First-order level shifts and the Walsh rule: bending of CO₂ and CO₂⁻

RESULT

Let H and S be real symmetric matrices that depend smoothly on a geometric coordinate, with S positive definite. Let Hc = εSc with cᵀSc = 1. For a nondegenerate level

dε = Σₘₙ cₘcₙ (dHₘₙ − ε dSₘₙ).

In extended Hückel form, with Sₘₘ = 1, constant Hₘₘ and Hₘₙ = κₘₙSₘₙ for m ≠ n, where κₘₙ = ½K(Hₘₘ + Hₙₙ) and K is constant,

dε = Σₘ≠ₙ cₘcₙ (κₘₙ − ε) dSₘₙ.

Walsh rule: a pair with ε > κₘₙ lowers the level if its in-phase overlap (cₘcₙSₘₙ > 0) grows in magnitude, or if its out-of-phase overlap shrinks. For ε < κₘₙ both signs reverse.

For E = Σᵢ nᵢεᵢ with fixed occupations nᵢ,

dE = Tr(P dH) − Tr(W dS), P = Σᵢ nᵢcᵢcᵢᵀ, W = Σᵢ nᵢεᵢcᵢcᵢᵀ.

If symmetry splits H and S into blocks along the whole path, "nondegenerate" means nondegenerate within a block.

PROBLEM 1. The shift of one level

Show that dε = cᵀ(dH − ε dS)c.

Solution. The differential of Hc = εSc is

dH c + H dc = dε Sc + ε dS c + εS dc.

Multiply by cᵀ from the left. Since H and S are symmetric, cᵀH = εcᵀS, so the two terms with dc cancel. With cᵀSc = 1 the rest is

dε = cᵀ dH c − ε cᵀ dS c.

Written in components, this is the first formula of the result. The change of the orbital coefficients is not needed.

PROBLEM 2. The Walsh rule

Derive the extended Hückel form of dε and the sign rule. Check them on two equal orbitals with energy α < 0, overlap 0 < s < 1 and K > 1.

Solution. The diagonal elements are constant, so dHₘₘ = dSₘₘ = 0. For m ≠ n the factor κₘₙ is constant, so dHₘₙ = κₘₙ dSₘₙ. Insertion into Problem 1 gives

dε = Σₘ≠ₙ cₘcₙ (κₘₙ − ε) dSₘₙ.

Each pair appears twice in this sum. If ε > κₘₙ, the bracket is negative, and the pair's term has the sign opposite to cₘcₙ dSₘₙ. This product is positive when an in-phase overlap grows in magnitude or an out-of-phase overlap shrinks, which proves the rule.

For the two equal orbitals κ = Kα. The in-phase level has c₁ = c₂ = 1/√(2(1 + s)) and ε₊ = α(1 + Ks)/(1 + s). The formula gives

dε₊/ds = (Kα − ε₊)/(1 + s) = α(K − 1)/(1 + s)² < 0.

The out-of-phase level has c₁ = −c₂ = 1/√(2(1 − s)) and ε₋ = α(1 − Ks)/(1 − s), hence

dε₋/ds = −(Kα − ε₋)/(1 − s) = −α(K − 1)/(1 − s)² > 0.

Both agree with direct differentiation of ε₊ and ε₋.

PROBLEM 3. The total gradient

Show that dE = Tr(P dH) − Tr(W dS) at fixed occupations.

Solution. Multiply the shift of Problem 1 by nᵢ and sum. Because cᵀAc = Tr(ccᵀA),

dE = Σᵢ nᵢ Tr(cᵢcᵢᵀ dH) − Σᵢ nᵢεᵢ Tr(cᵢcᵢᵀ dS) = Tr(P dH) − Tr(W dS).

The energy weight in W comes from the factor ε in front of dS.

PROBLEM 4. Slopes for a bent triatomic molecule

Put C at the origin and the O atoms at R(±cos β, 0, sin β), with R fixed. The bond angle is θ = π − 2β, and β = 0 is linear. The model basis holds C 2s and 2p and O 2p. The O 2s orbitals and their four electrons are left out, and O–O overlaps are set to zero. Find the slopes dε/dβ for 0 < β < π/2.

Solution. On each O atom take three 2p orbitals that turn with the bond: σᵢ, with its positive lobe towards C; πᵢ, in the plane along (∓sin β, 0, cos β); and yᵢ, normal to the plane. Let S_s be the overlap of C 2s with σᵢ, S_σ that of σᵢ with a C 2p orbital whose positive lobe points to that O, and S_π that of parallel 2p orbitals normal to the bond. Set

a = √2 S_s, b = √2 S_σ, p = √2 S_π.

Symmetric in-plane block, with h = (σ₁ + σ₂)/√2 and q = (π₁ + π₂)/√2:
⟨s|h⟩ = a, ⟨z|h⟩ = b sin β, ⟨z|q⟩ = p cos β.

Antisymmetric in-plane block, with h′ = (σ₁ − σ₂)/√2 and q′ = (π₁ − π₂)/√2:
⟨x|h′⟩ = b cos β, ⟨x|q′⟩ = −p sin β.

Normal to the plane, C 2p_y has the constant overlap p with (y₁ + y₂)/√2, while (y₁ − y₂)/√2 stays at α_O. These levels have zero slope.

Let α_s, α_p and α_O be the energies of C 2s, C 2p and O 2p. Define

X = ½K(α_p + α_O) − ε, Y = ½K(α_s + α_O) − ε, Δ = α_O − ε − Y²a²/(α_s − ε).

In the symmetric block set c_z = 1 and take the denominators below as nonzero. The rows of (H − εS)c = 0 for q, s and h give

c_q = −Xp cos β/(α_O − ε),
c_s = −Ya c_h/(α_s − ε),
c_h = −Xb sin β/Δ.

Let N = cᵀSc for this vector. The overlaps that change are ⟨z|h⟩ and ⟨z|q⟩, so Problem 2 yields

dε/dβ = (2X/N)(b cos β c_h − p sin β c_q)
= −(2X²/N) sin β cos β [b²/Δ − p²/(α_O − ε)].

In the antisymmetric block set c_x = 1. Then c_h′ = −Xb cos β/(α_O − ε) and c_q′ = Xp sin β/(α_O − ε). With N′ = cᵀSc,

dε/dβ = (2X²/N′) sin β cos β (b² − p²)/(α_O − ε).

The remaining combination of h′ and q′, which has no overlap with x, stays at α_O.

At β = 0 the changing overlaps are ⟨z|h⟩ and ⟨x|q′⟩. There z is uncoupled from h, and x from q′. Without degeneracy inside a block, c_z c_h = 0 and c_x c_q′ = 0 for each level, so every first-order slope vanishes. The Walsh slopes therefore have to be taken at a bent geometry.

PROBLEM 5. CO₂ and its anion

Take the assumed parameters K = 1.75, α_s = −21 eV, α_p = −11 eV, α_O = −15 eV, S_s = 0.35, S_σ = 0.3 and S_π = 0.25. The total energy of the model is the sum of its occupied one-electron energies. Does bending at θ = 150° raise or lower the energy of CO₂ and of CO₂⁻?

Solution. CO₂ has 12 electrons in this basis, which doubly fill the six lowest levels. Two are symmetric in-plane levels (1a, 2a), one is the lowest antisymmetric in-plane level (1b), one is the bonding level normal to the plane, and two lie at α_O. The extra electron of CO₂⁻ enters the third symmetric level, 3a. The secular equations and the slopes of Problem 4 give:

Level | ε (eV) | dε/dβ (eV/rad)
1a | −23.1 | −1.50 × 10⁻⁴
2a | −16.0 | 0.325
1b | −16.3 | 0.126
3a | −8.11 | −5.62

For 3a, X < 0, Δ > 0 and ε > α_O. With c_z = 1 this means c_h > 0 and c_q < 0. Bending increases the in-phase overlap of z with h and decreases the out-of-phase overlap of z with q. By the Walsh rule both changes lower 3a. Their contributions to its slope are −4.15 eV/rad from h and −1.47 eV/rad from q.

Level 1a lies below ½K(α_p + α_O) = −22.8 eV, so for its pairs z–h and z–q the reversed signs of the rule apply.

The total gradients follow from Problem 3:

CO₂: dE/dβ = 2(ε′₁ₐ + ε′₂ₐ + ε′₁ᵦ) = 0.901 eV/rad,
CO₂⁻: dE/dβ = 0.901 eV/rad + ε′₃ₐ = −4.72 eV/rad,

where the prime on ε denotes d/dβ and the index 1β stands for level 1b. Further bending raises the energy of the neutral model molecule and lowers that of the anion.

The finite change from the linear geometry to 150° has the same signs: 0.119 eV for CO₂ and −0.866 eV for CO₂⁻. In the anion, the fall of the singly occupied level 3a outweighs the rise of the doubly occupied levels. These numbers belong to the model with the assumed parameters, fixed bond length and zero O–O overlap.

Does bending keep these signs at other angles? The plot shows the energy changes from the linear geometry against θ for CO₂, for level 3a and for their sum, CO₂⁻, with the bond length and the assumed parameters held fixed. Throughout the range shown, the energy of CO₂ rises as the molecule bends, while the steeper fall of 3a carries the energy of CO₂⁻ down.

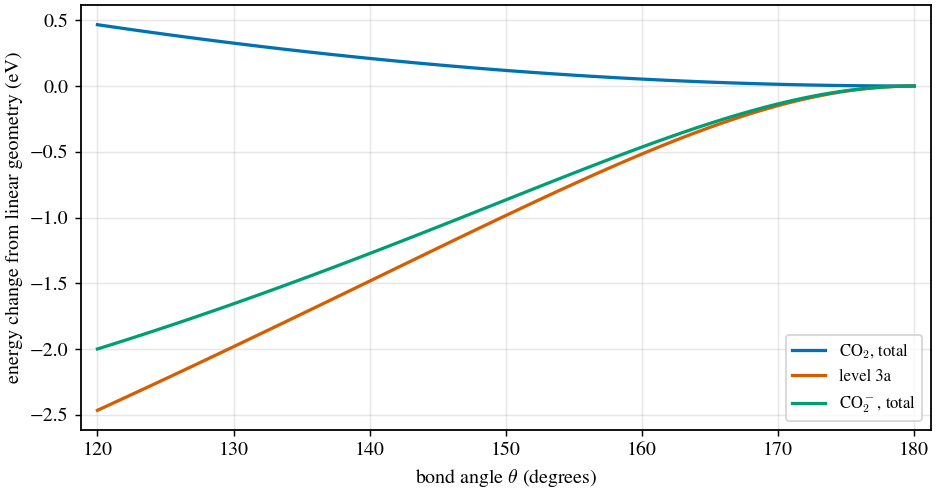

